# Thickness variation shifts the early failure tail without changing its slope

## Statement

A population of FinFET gates is stressed at constant voltage. Each gate has a Weibull lifetime distribution with slope $b$ and a characteristic life $\eta$ of its own. Fin shape changes the effective oxide thickness, hence the oxide field, so that $\ln\eta$ varies from gate to gate as a Gaussian with mean $\ln\eta_0$ and standard deviation $s$. Let $F(t)$ be the fraction of the population that has failed by time $t$. Then:

1. **Early tail.** As $t\to0$,
$$F(t)\sim\left(\frac{t}{\eta_1}\right)^{b},\qquad \eta_1=\eta_0\,e^{-bs^2/2}.$$
The sign $\sim$ means that the ratio of the two sides tends to 1. The slope $b$ is that of a single gate. The variation multiplies the early failure fraction by $e^{b^2s^2/2}$.

2. **Total spread.** The failure time $T$ of a gate drawn at random satisfies
$$\operatorname{Var}(\ln T)=\frac{\pi^2}{6b^2}+s^2 .$$

3. **Fitted slope.** A single Weibull distribution fitted to the mean and variance of $\ln T$ has the slope
$$b_v=\frac{b}{\sqrt{1+6b^2s^2/\pi^2}},$$
which is smaller than $b$ whenever $s>0$.

## Model and conventions

Angle brackets denote the average over the population, and $\ln$ is the natural logarithm. A Weibull plot shows $\ln[-\ln(1-F)]$ against $\ln t$. A Weibull distribution is a straight line on it, and "slope" means the slope on this plot.

**From fin shape to $s$.** The effective thickness $d$ of a gate is defined by $E=V/d$, where $V$ is the oxide voltage and $E$ the field that governs the gate's breakdown. Fin rounding and local thinning both enter through $d$. The characteristic life is taken to fall exponentially with field, $\ln\eta=\text{const}-gE$, with a field acceleration factor $g$. To first order in $d-d_0$, with $E_0=V/d_0$,
$$\ln\eta=\ln\eta_0+gE_0\,\frac{d-d_0}{d_0}.$$
If $d$ is Gaussian with mean $d_0$ and standard deviation $\sigma_d$, then $\ln\eta$ is Gaussian in this linear model, and
$$s=gE_0\,\frac{\sigma_d}{d_0}.$$
Write $\ln\eta=\ln\eta_0+sZ$, where $Z=(d-d_0)/\sigma_d$ is a standard Gaussian variable. Negative $Z$ means a thinner gate oxide.

**From $\eta$ to the failure time.** For a gate of given $\eta$,
$$P(T>t\mid\eta)=e^{-(t/\eta)^b}.$$
The variable $X=(T/\eta)^b$ therefore satisfies $P(X>x\mid\eta)=e^{-x}$. This does not depend on $\eta$, so $X$ is a unit exponential variable independent of $Z$, and
$$\ln T=\ln\eta_0+sZ+\frac{\ln X}{b}. \tag{1}$$

## First derivation: averaging over gates

This route works with probabilities and variances directly.

**Tail.** The population fraction is the average of the single-gate fractions:
$$F(t)=\left\langle 1-e^{-(t/\eta)^b}\right\rangle .$$
For every $x\ge0$,
$$x-\tfrac12x^2\le 1-e^{-x}\le x .$$
The right inequality follows by integrating $e^{-y}\le1$ from 0 to $x$. The left one follows by integrating $e^{-y}\ge1-y$ over the same range. Setting $x=(t/\eta)^b$ and averaging gives
$$\langle\eta^{-b}\rangle t^b-\tfrac12\langle\eta^{-2b}\rangle t^{2b}\le F(t)\le\langle\eta^{-b}\rangle t^b .$$

The averages follow by completing the square. For any real $a$,
$$\langle e^{-aZ}\rangle=\int_{-\infty}^{\infty}\frac{e^{-z^2/2-az}}{\sqrt{2\pi}}\,dz
=e^{a^2/2}\int_{-\infty}^{\infty}\frac{e^{-(z+a)^2/2}}{\sqrt{2\pi}}\,dz=e^{a^2/2}.$$
With $a=bs$ and $a=2bs$,
$$\langle\eta^{-b}\rangle=\eta_0^{-b}e^{b^2s^2/2}=\eta_1^{-b},\qquad
\langle\eta^{-2b}\rangle=\eta_0^{-2b}e^{2b^2s^2}=\eta_1^{-2b}e^{b^2s^2}.$$
Let $u=(t/\eta_1)^b$. The bounds become
$$u-\tfrac12u^2e^{b^2s^2}\le F(t)\le u. \tag{2}$$
Division by $u$ and the limit $u\to0$ give $F/u\to1$, which is the first statement. The bounds also give a criterion for the tail: the relative error of $F\approx u$, measured against $u$, is at most $\tfrac12u\,e^{b^2s^2}$.

**Variance.** The variables $Z$ and $X$ in equation (1) are independent, so their variances add:
$$\operatorname{Var}(\ln T)=s^2+\frac{\operatorname{Var}(\ln X)}{b^2}.$$
To find $\operatorname{Var}(\ln X)$, take two independent unit exponential variables $X_1$ and $X_2$ and let $D=\ln X_1-\ln X_2$. Then
$$P(D\le y)=P(X_1\le e^yX_2)=\int_0^\infty e^{-x}\left(1-e^{-e^yx}\right)dx=\frac{e^y}{1+e^y}.$$
The density of $D$ is symmetric about zero, so its mean is zero. Since $P(D>y)=1/(1+e^y)$, integration by parts gives
$$\operatorname{Var}(D)=2\int_0^\infty 2y\,P(D>y)\,dy=4\int_0^\infty\frac{y}{1+e^y}\,dy .$$
Expanding $1/(1+e^y)=\sum_{n\ge1}(-1)^{n+1}e^{-ny}$ for $y>0$ and integrating term by term yields
$$\operatorname{Var}(D)=4\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}=4\cdot\frac{\pi^2}{12}=\frac{\pi^2}{3}.$$
The two logarithms contribute equally to $\operatorname{Var}(D)$, so $\operatorname{Var}(\ln X)=\pi^2/6$. This proves the second statement.

**Fitted slope.** A single Weibull distribution of slope $b_v$ is the case $s=0$ of the variance formula, so its log-variance is $\pi^2/(6b_v^2)$. Equating this to the population variance gives
$$\frac{1}{b_v^2}=\frac1{b^2}+\frac{6s^2}{\pi^2},$$
which is the third statement. $\blacksquare$

## Second derivation: one transform for tail and centre

This route computes the moments of $T$ for complex order $q$. A pole of the resulting function gives the tail, and the curvature of its logarithm at the origin gives the variance.

**Transform.** Define $M(q)=\langle(T/\eta_0)^q\rangle$. By equation (1) and independence,
$$M(q)=\langle e^{qsZ}\rangle\langle X^{q/b}\rangle
=e^{q^2s^2/2}\,\Gamma\!\left(1+\frac qb\right),\qquad \operatorname{Re}q>-b .$$
The gamma function is the integral $\int_0^\infty x^{q/b}e^{-x}dx$, which converges in the stated half-plane. The right-hand side continues $M$ analytically to the left, with poles at $q=-b,-2b,\dots$

**Tail.** Let $f(y)$ be the density of $y=\ln(T/\eta_0)$. Choose $c$ with $-b<c<0$. The function $e^{cy}f(y)$ has the Fourier transform $M(c+i\omega)$. To see that this is absolutely integrable over $\omega$, put $\zeta=1+q/b$ and write $\Gamma(\zeta)=\Gamma(\zeta+2)/[\zeta(\zeta+1)]$. For $\operatorname{Re}\zeta>-2$, $|\Gamma(\zeta+2)|\le\Gamma(\operatorname{Re}\zeta+2)$, so $\Gamma(1+q/b)$ falls at least as fast as $\omega^{-2}$ along a vertical line, while $|e^{q^2s^2/2}|=e^{[(\operatorname{Re}q)^2-\omega^2]s^2/2}$ stays bounded. Fourier inversion gives
$$f(y)=\frac1{2\pi i}\int_{c-i\infty}^{c+i\infty}M(q)\,e^{-qy}\,dq .$$
Integrate over $y$ from $-\infty$ to $\ln(t/\eta_0)$. Because $\operatorname{Re}q<0$, the lower limit contributes nothing, and
$$F(t)=\frac1{2\pi i}\int_{c-i\infty}^{c+i\infty}\frac{M(q)}{-q}\left(\frac{t}{\eta_0}\right)^{-q}dq .$$

Now move the line of integration left to $\operatorname{Re}q=c'$ with $-2b<c'<-b$. The horizontal connecting pieces vanish at large $|\omega|$ by the same estimate, because $\Gamma(\operatorname{Re}\zeta+2)$ is bounded across the strip.

The move crosses one pole, at $q=-b$. There $\Gamma(1+q/b)$ behaves as $b/(q+b)$, so its residue is $b$. The crossed pole contributes
$$\frac{b\,e^{b^2s^2/2}}{b}\left(\frac{t}{\eta_0}\right)^{b}=\left(\frac{t}{\eta_1}\right)^b$$
with a positive sign, because the old line minus the new one encloses the pole counterclockwise. The integral along the new line is bounded in magnitude by a constant times $(t/\eta_0)^{|c'|}$. Since $|c'|>b$, it vanishes faster than $t^b$ as $t\to0$. This proves the first statement.

**Variance.** $M$ is analytic around $q=0$, so $K(q)=\ln M(q)$ generates the cumulants of $\ln(T/\eta_0)$:
$$K(q)=\frac{q^2s^2}{2}+\ln\Gamma\!\left(1+\frac qb\right).$$
The second derivative of $\ln\Gamma(x)$ is $\sum_{n\ge0}(x+n)^{-2}$, which equals $\pi^2/6$ at $x=1$. Therefore
$$\operatorname{Var}(\ln T)=K''(0)=s^2+\frac{\pi^2}{6b^2}.$$

**Fitted slope.** For a single Weibull distribution of slope $b_v$ the Gaussian term is absent and $K''(0)=\pi^2/(6b_v^2)$. Equating the two curvatures and solving for $b_v$ gives the third statement. $\blacksquare$

## What each route assumes

Both routes use the same physical premises: a common slope $b$ for all gates, a Gaussian $\ln\eta$, and a Weibull law for each gate at its own $\eta$. They differ in what they require of the distribution of $\eta$.

| | Averaging over gates | Transform |
|---|---|---|
| Needed for the tail | finite $\langle\eta^{-b}\rangle$ and $\langle\eta^{-2b}\rangle$ | $\langle\eta^q\rangle$ analytic to the left of $q=-b$ |
| Needed for the variance | finite variance of $\ln\eta$ | $\langle\eta^q\rangle$ analytic around $q=0$ |
| Role of the Gaussian | gives the values of the averages | gives the values of $\langle\eta^q\rangle$ |
| Information on the error | explicit bounds (2) | a higher power of $t$, with no constant evaluated |

If $\ln\eta$ is not Gaussian but the conditions in the first column hold, the averaging argument still gives a tail of slope $b$. Its scale is then $\eta_1=\langle\eta^{-b}\rangle^{-1/b}$.

## Slope at the centre of the Weibull plot

The fit in the third statement uses moments of the whole distribution. The local slope on the Weibull plot is also smaller than $b$ at every $t>0$ when $s>0$.

Put $x=(t/\eta_0)^b$, $\Lambda=(\eta_0/\eta)^b=e^{-bsZ}$ and
$$H(x)=-\ln(1-F)=-\ln\langle e^{-\Lambda x}\rangle .$$
The derivative
$$H'(x)=\frac{\langle\Lambda e^{-\Lambda x}\rangle}{\langle e^{-\Lambda x}\rangle}$$
is the mean of $\Lambda$ among the gates that survive. A further derivative gives minus the variance of $\Lambda$ among survivors, so $H'$ decreases. With $H(0)=0$ it follows that $H(x)=\int_0^xH'(y)\,dy>xH'(x)$. The local slope is therefore
$$\beta(t)=\frac{d\ln H}{d\ln t}=b\,\frac{xH'(x)}{H(x)}<b. \tag{3}$$
As $x\to0$, both $H'(x)$ and $H(x)/x$ tend to $\langle\Lambda\rangle$, so $\beta\to b$. The slope falls below $b$ because the weak gates fail first and leave a stronger population behind.

## Which gates form the tail

By time $t$, a gate with given $Z=z$ has failed with probability $1-e^{-xe^{-bsz}}$. Divided by $F(t)$, this tends to $e^{-bsz-b^2s^2/2}$ as $t\to0$. Multiplication by the Gaussian density of $Z$ gives
$$\frac{1}{\sqrt{2\pi}}\,e^{-(z+bs)^2/2}.$$
The earliest failures thus come from gates whose thickness is centred on $d_0-bs\,\sigma_d$, with unchanged standard deviation $\sigma_d$. The tail scale $\eta_1$ tests the thickness distribution around this shifted centre.

## Worked example

Consider a model FinFET gate at an oxide voltage of 1.5 V with a mean effective thickness of 1.5 nm, so that $E_0$ is 1 V/nm. The assumed parameters are $\sigma_d$ = 0.03 nm, $g$ = 40 nm/V, $b$ = 1.5 and $\eta_0$ = 10⁶ s. All results below belong to this model.

The spread is $s$ = 0.800. The variation multiplies the early failure fraction by 2.05 and lowers the tail scale to $\eta_1/\eta_0$ = 0.619. The earliest failures are centred on a thickness of 1.464 nm.

The target is a failed fraction $p$ = 10⁻⁶. The tail law gives
$$t_p=\eta_1p^{1/b},$$
which is 61.9 s. By the bounds (2), the relative error in the failure fraction at this time is at most 2.1 × 10⁻⁶.

For comparison, fit one Weibull distribution to the mean and variance of $\ln T$. Since $\langle\ln X\rangle=-\gamma$, with $\gamma$ Euler's constant, its scale follows from
$$\ln\eta_v=\ln\eta_0+\gamma\left(\frac1{b_v}-\frac1b\right).$$
The fitted slope is $b_v$ = 1.10. Extrapolation to the same target through
$$t_v=\eta_v\left[-\ln(1-p)\right]^{1/b_v}$$
gives 3.84 s, which is shorter than $t_p$ by a factor of 16.1.

How does a fit that describes the centre of the distribution go wrong at the target? The Weibull plot shows the population, its tail law and the single Weibull fit on logarithmic axes, for $b$ = 1.5, $s$ = 0.800 and $\eta_0$ = 10⁶ s. Near $\eta_0$ the fit lies close to the population, but towards early times the population bends down onto the steeper tail law, while the fit stays above it and reaches the target too soon.

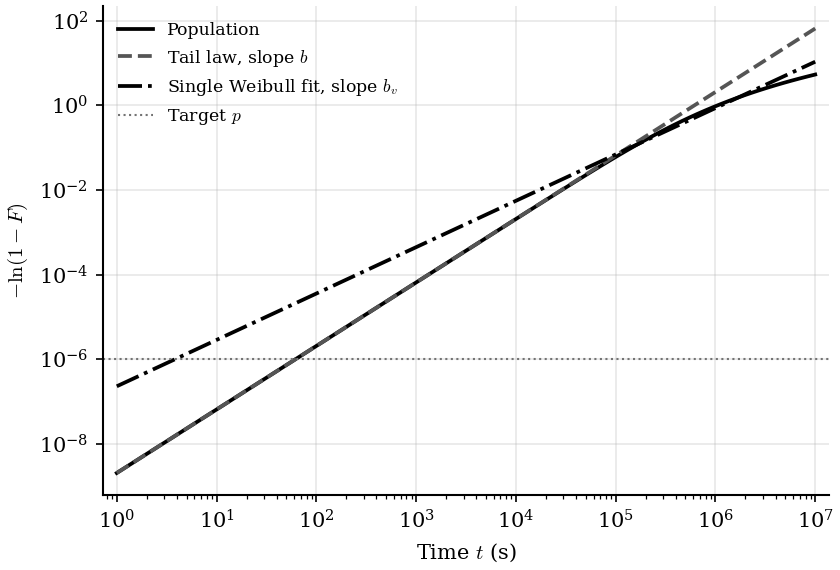

The local slope (3) shows the same bend. At $t=\eta_0$, where a fraction 0.612 has failed, it is 0.961. At $t=t_p$ it is 1.500.

The direction of the extrapolation error is general for sufficiently small targets. The fitted fraction falls as $t^{b_v}$ and the population fraction as $t^b$, so their ratio grows as $t^{-(b-b_v)}$ when $t\to0$. The fit then overstates early failures and understates the time to reach the target. Using the correct slope $b$ with the unshifted scale $\eta_0$ errs the other way: it understates the early failure fraction by the factor $e^{b^2s^2/2}$.